Question

Which temperature goes into the phonon noise of a bolometer when its legs carry a gradient?

I am modelling a bolometer with a doped silicon thermistor, suspended by thin legs from a frame at 0.3 K. For a body in equilibrium with its bath I know the phonon noise as NEP² = 4 kB T² G. But radiation and bias hold my absorber at a temperature T₀ well above the bath temperature Tb, and the conductivity of the legs goes as Tⁿ, so both T and G differ between the two ends of a leg. Should I use the hot end, the cold end or some average? I would like to see this derived from stated assumptions, including what G means here, whether the shape of the legs matters, and whether the electrothermal feedback of the thermistor changes the result.

Answer

Use the values at the hot end and multiply by a factor F that accounts for the colder parts of the legs:

NEP² = 4 kB T₀² G F,

F = [(n+1)/(2n+3)] · (1 − t^(2n+3))/(1 − t^(n+1)),  t = Tb/T₀.

Here kB is Boltzmann's constant, P is the steady heat flow through the legs, and G = dP/dT₀ at fixed Tb. To derive this, we find the noise of a short, nearly isothermal slice of a leg, work out how much of it reaches the absorber, and add up the slices.

Premises and conventions

(a) Geometry. A leg runs from the absorber at x = 0 to the frame at x = L and has cross-section A(x). Its temperature is uniform over each cross-section, and no heat passes through its sides. The frame is held at Tb, with 0 < Tb < T₀. Heat currents count as positive towards the frame.

(b) Diffusive conduction. The leg can be cut into slices that are long compared with the phonon mean free path and short compared with the distances over which temperature and cross-section change. Each slice has a local temperature and obeys Fourier's law. The conductivity κ depends on position through the temperature alone. From Step 5 on, κ is proportional to Tⁿ, with n > −1 and the same n in every leg.

(c) Local noise. The heat current through a slice is the Fourier current plus a random current j of zero mean and white spectrum. The random currents of different slices are uncorrelated, and each has the strength it would have in equilibrium at the local temperature.

(d) Small, slow fluctuations. Fluctuations are kept to first order. They are slow compared with the diffusion of heat along a leg, so that heat storage in the leg is omitted.

(e) Absorber. Absorber and thermistor form one body with a single temperature and heat capacity C. The resistance R of the thermistor is a function of that temperature, and it is biased with a constant current I.

Time is written τ, since t is the temperature ratio. Spectral densities are one-sided: the variance of a quantity is the integral of its spectral density S(f) over the frequency f from 0 to ∞. Fourier components vary as exp(iωτ), with ω = 2πf. The noise-equivalent power, NEP, is the square root of the output noise spectral density divided by the magnitude of the response to absorbed power. Throughout, it means the contribution of the random currents in the legs.

Step 1. The noise of one slice

A slice of length Δx has the thermal conductance g = κA/Δx. By (c), we may find its noise in an equilibrium arrangement of our choosing. Let it connect a test body of heat capacity C′ to a bath, both at temperature T. The energy balance for a small temperature deviation δT of the body is

C′ dδT/dτ = −g δT − j.

Each Fourier component obeys δT = −j/(g + iωC′). If j has the white spectral density S_j, the variance of the temperature is

⟨δT²⟩ = S_j ∫₀^∞ df/(g² + 4π²f²C′²) = S_j/(4gC′).

In the canonical ensemble the energy of the body has the variance ⟨δE²⟩ = kB T² C′. With δE = C′ δT this gives ⟨δT²⟩ = kB T²/C′. Equating the two expressions for ⟨δT²⟩,

S_j = 4 kB T² g = 4 kB T² κ(T) A/Δx.  (1)

The heat capacity of the test body has cancelled, so (1) is a property of the slice. It is your equilibrium formula, applied to a piece short enough to have one temperature.

Step 2. The steady state and the meaning of G

Consider a single leg for now. In the steady state the same power P crosses every section, by (a), so the steady profile T(x) satisfies

P = −A(x) κ(T) dT/dx.  (2)

Divide by A and integrate along the leg. The geometry collects into one quantity,

Λ = ∫₀^L dx/A(x),

which equals L/A for a uniform leg, and the result is

P = (1/Λ) ∫[Tb→T₀] κ(T) dT.  (3)

Differentiating with respect to the upper limit at fixed Tb gives

G = dP/dT₀ = κ(T₀)/Λ.  (4)

Thus G is set by the conductivity at the hot end. The ratio P/(T₀ − Tb) is a different quantity: by (3), it contains the mean of κ over the temperature interval.

Two abbreviations will be useful. The first is Γ(T) = κ(T)/Λ, the conductance the whole leg would have if it were isothermal at T. The second is the coordinate

ξ(x) = (1/Λ) ∫₀^x dx′/A(x′),

which runs from 0 at the absorber to 1 at the frame and equals x/L for a uniform leg. Since dξ = dx/(AΛ), equation (2) becomes

dξ = −κ(T) dT/(PΛ).  (5)

Step 3. How the noise of a slice reaches the absorber

Now let the temperature be T(x) + δT(x,τ) and the heat current P + δJ. Including the random current,

P + δJ = −A κ(T + δT) ∂(T + δT)/∂x + j.

Expand to first order and subtract (2):

δJ = −A [κ ∂δT/∂x + (dκ/dT)(dT/dx) δT] + j.

The first term in the bracket is the change in the gradient. The second is the change in conductivity, acting on the steady gradient. Because (dκ/dT)(dT/dx) is the derivative of κ(T(x)) along the leg, the two terms form one derivative:

δJ = −A ∂(κ δT)/∂x + j.  (6)

By (d), no heat accumulates in the leg, so δJ is the same at every x. Divide (6) by A and integrate from 0 to L. At the frame δT vanishes, and at the other end it equals the temperature deviation δT₀ of the absorber. Therefore

Λ δJ = κ(T₀) δT₀ + ∫₀^L (j/A) dx.

The unknown temperature fluctuations inside the leg have dropped out. Dividing by Λ and using (4),

δJ = G δT₀ + p,  with  p = (1/Λ) ∫₀^L (j/A) dx.  (7)

The heat leaving the absorber therefore fluctuates in two ways. The term G δT₀ is the response of the leg to a change in absorber temperature. The term p is the noise power, which would flow even if both ends were held at fixed temperatures. Written as a sum over slices numbered by k,

p = Σ w_k j_k,  with  w_k = Δx/(A_k Λ).

The weights w_k add up to 1 and depend on the geometry alone, whatever the temperature profile.

Step 4. Adding the slices

The j_k are uncorrelated by (c), so their spectral densities add, each multiplied by the square of its weight. With (1),

S_p = Σ [Δx/(A_k Λ)]² · 4 kB T_k² κ(T_k) A_k/Δx
    = (4 kB/Λ²) Σ T_k² κ(T_k) Δx/A_k.

A single power of Δx is left in each term, so the sum goes over into an integral that does not depend on how the leg was sliced:

S_p = (4 kB/Λ²) ∫₀^L T² κ(T) dx/A = ∫₀¹ 4 kB T² Γ(T) dξ.  (8)

This is the average you were asking about. The whole equilibrium expression 4 kB T² Γ(T) is averaged over ξ, which for a uniform leg means over its length.

To evaluate (8), use (5) to change the variable from ξ to T. The minus sign in (5) reverses the limits, so that

S_p = [4 kB/(PΛ²)] ∫[Tb→T₀] T² κ(T)² dT.

Replace PΛ by the integral in (3), and the remaining factor 1/Λ by G/κ(T₀) from (4). Taking out a factor T₀² then gives

S_p = 4 kB T₀² G F,  (9)

F = ∫[Tb→T₀] T² κ² dT / (T₀² κ(T₀) ∫[Tb→T₀] κ dT).  (10)

No form of κ(T) has been used so far. The geometry has cancelled from F, so the shape of the leg affects the noise through G alone.

Step 5. The power law, and several legs

Put u = T/T₀ and κ = κ(T₀) uⁿ. The two integrals in (10) are

∫[Tb→T₀] T² κ² dT = T₀³ κ(T₀)² ∫[t→1] u^(2n+2) du = T₀³ κ(T₀)² (1 − t^(2n+3))/(2n+3),

∫[Tb→T₀] κ dT = T₀ κ(T₀) ∫[t→1] uⁿ du = T₀ κ(T₀) (1 − t^(n+1))/(n+1).

All factors of T₀ and κ(T₀) cancel in (10), which leaves

F = [(n+1)/(2n+3)] · (1 − t^(2n+3))/(1 − t^(n+1)).  (11)

The second integral also turns (3) into

P = G T₀ (1 − t^(n+1))/(n+1),  (12)

and integrating (5) from the absorber to a point ξ gives the profile

T(ξ) = T₀ [1 − (1 − t^(n+1)) ξ]^(1/(n+1)).  (13)

For several legs in parallel, the powers P add and so do the conductances G. Their noise powers are uncorrelated, so the spectral densities S_p add as well. All legs share T₀, Tb and n, and hence the same F. Equations (9), (11) and (12) therefore hold for the whole suspension, even if the legs differ in shape. From here on P, G, Γ and p denote the totals.

Step 6. From noise power to NEP

The absorber receives the radiation power P_rad and the Joule power P_el = I²R. In the steady state P = P_rad + P_el. Define the logarithmic sensitivity of the thermistor as α = (T₀/R) dR/dT₀, taken to be nonzero. At constant current, a temperature change alters the Joule power and the voltage V = IR by

δP_el = −K δT₀,  with  K = −α P_el/T₀,

δV = (αV/T₀) δT₀.

The coefficient K describes the electrothermal feedback. With a signal δP_rad and the heat loss (7), the energy balance of the absorber reads

C dδT₀/dτ = δP_rad − K δT₀ − G δT₀ − p.

The operating point is stable if G + K > 0, which is satisfied when the resistance falls with temperature. Solving for a Fourier component,

δV = r(ω) (δP_rad − p),  with  r(ω) = αV/[T₀ (G + K + iωC)].  (14)

Signal and noise power pass through the same responsivity r. The voltage noise from the legs has the spectral density |r|² S_p, and dividing by |r|² to refer it to the input returns S_p. Hence

NEP² = 4 kB T₀² G · [(n+1)/(2n+3)] · (1 − t^(2n+3))/(1 − t^(n+1)).  (15)

This holds under premises (a) to (e). At a given operating point, neither the feedback nor the heat capacity of the absorber enters it. The conductance in (15) is the G of the legs, while the sum G + K sets the responsivity and its corner frequency f_c = (G + K)/(2πC). The NEP is independent of frequency throughout the range in which (c) and (d) hold.

Step 7. Limits and bounds

Step 5 shows that F is the mean of u^(n+2) over the interval from t to 1, taken with the positive weight uⁿ. Since u^(n+2) increases with u,

t^(n+2) < F < 1.

Let Gb = Γ(Tb) = G tⁿ be the conductance of the legs at the bath temperature. Multiplying the inequality by 4 kB T₀² G gives

4 kB Tb² Gb < NEP² < 4 kB T₀² G.

The equilibrium formula thus gives too little noise at the cold end and too much at the hot end. As t → 1 the two bounds meet, F → 1, and the equilibrium result is recovered.

For a small temperature difference, put t = 1 − ε. To first order the mean of u is 1 − ε/2, so F = 1 − (n+2)ε/2 + O(ε²). To this order you get the right answer by evaluating 4 kB T² Γ(T) at the mean temperature (T₀ + Tb)/2.

For a cold bath, t → 0, equation (11) gives F → (n+1)/(2n+3), which is 2/5 for n = 1 and 4/9 for n = 3. Between the limits, differentiation gives

dF/dt = (n+1) tⁿ (F − t^(n+2))/(1 − t^(n+1)),

which is positive by the lower bound above. So F rises monotonically from (n+1)/(2n+3) to 1 as the bath temperature approaches that of the absorber.

The temperature ratio t runs from a cold bath to equilibrium in the plot, which compares F with the equilibrium formula at the hot end, the mean temperature and the cold end, all in units of 4 kB T₀² G and for an assumed exponent n = 3. The full result lies between the hot-end and cold-end values, and the mean temperature reproduces it near t = 1 but gives too little noise as the bath gets colder and F levels off at 4/9. The vertical line marks the operating point of the numerical illustration below.

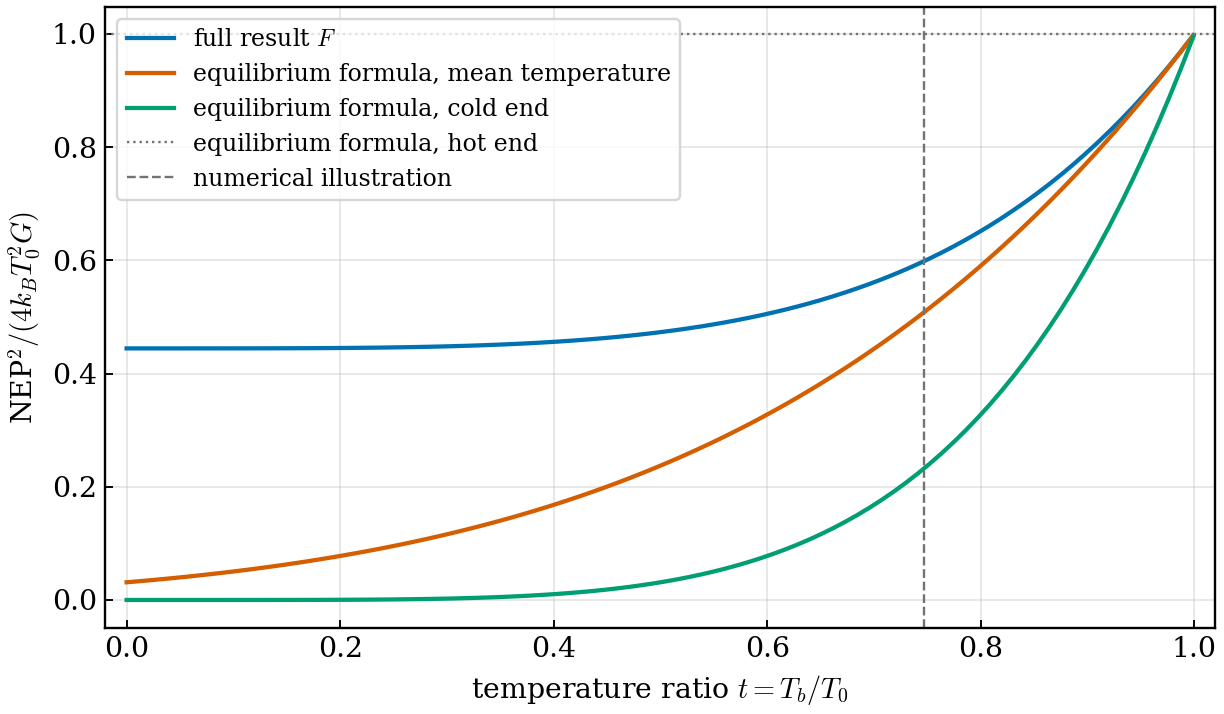

Numerical illustration

Take a model of your doped silicon bolometer with the frame at Tb = 0.3 K, an absorbed radiation power of 5 pW and a Joule power of 15 pW, so that P = 20 pW. Assume 4 uniform legs, each 1 mm long with a cross-section of 100 µm². Assume also diffusive conduction with n = 3 and κ(Tb) = 0.0003 W/(m K). These are parameters of the model, and the results below are the model's.

The conductance at the bath temperature is the number of legs times κ(Tb)A/L, or Gb = 120 pW/K. Inserting G = Gb/tⁿ in (12) and solving for the absorber temperature,

T₀ = Tb [1 + (n+1)P/(Gb Tb)]^(1/(n+1)) = 0.402 K.

It follows that t = 0.746 and G = 289 pW/K, whereas P/(T₀ − Tb) is 196 pW/K. Equations (11) and (15) give

F = (4/9)(1 − t⁹)/(1 − t⁴) = 0.598,

NEP = 3.92 × 10⁻¹⁷ W/√Hz.

For the three choices in your question, the equilibrium formula 4 kB T² Γ(T) gives these values of the NEP:

• at the hot end, 5.07 × 10⁻¹⁷ W/√Hz, too high by 29%;
• at the cold end, 2.44 × 10⁻¹⁷ W/√Hz, too low by 38%;
• at the mean temperature, 3.62 × 10⁻¹⁷ W/√Hz, too low by 7.9%.

By (13), the midpoint of each leg is at u_m T₀ = 0.362 K, where u_m = 0.900. Restricting the noise integral to temperatures above this one shows that the warmer halves of the legs supply the fraction (1 − u_m⁹)/(1 − t⁹) of NEP², or 66%.

For the readout, assume α = −5, V = 10 mV and C = 1 pJ/K. Then K = 187 pW/K, and (14) gives a low-frequency responsivity of magnitude 2.62 × 10⁸ V/W with a corner at f_c = 75.6 Hz. Well below that corner, the phonon NEP of 3.92 × 10⁻¹⁷ W/√Hz appears across the thermistor as a voltage noise of 10.3 nV/√Hz.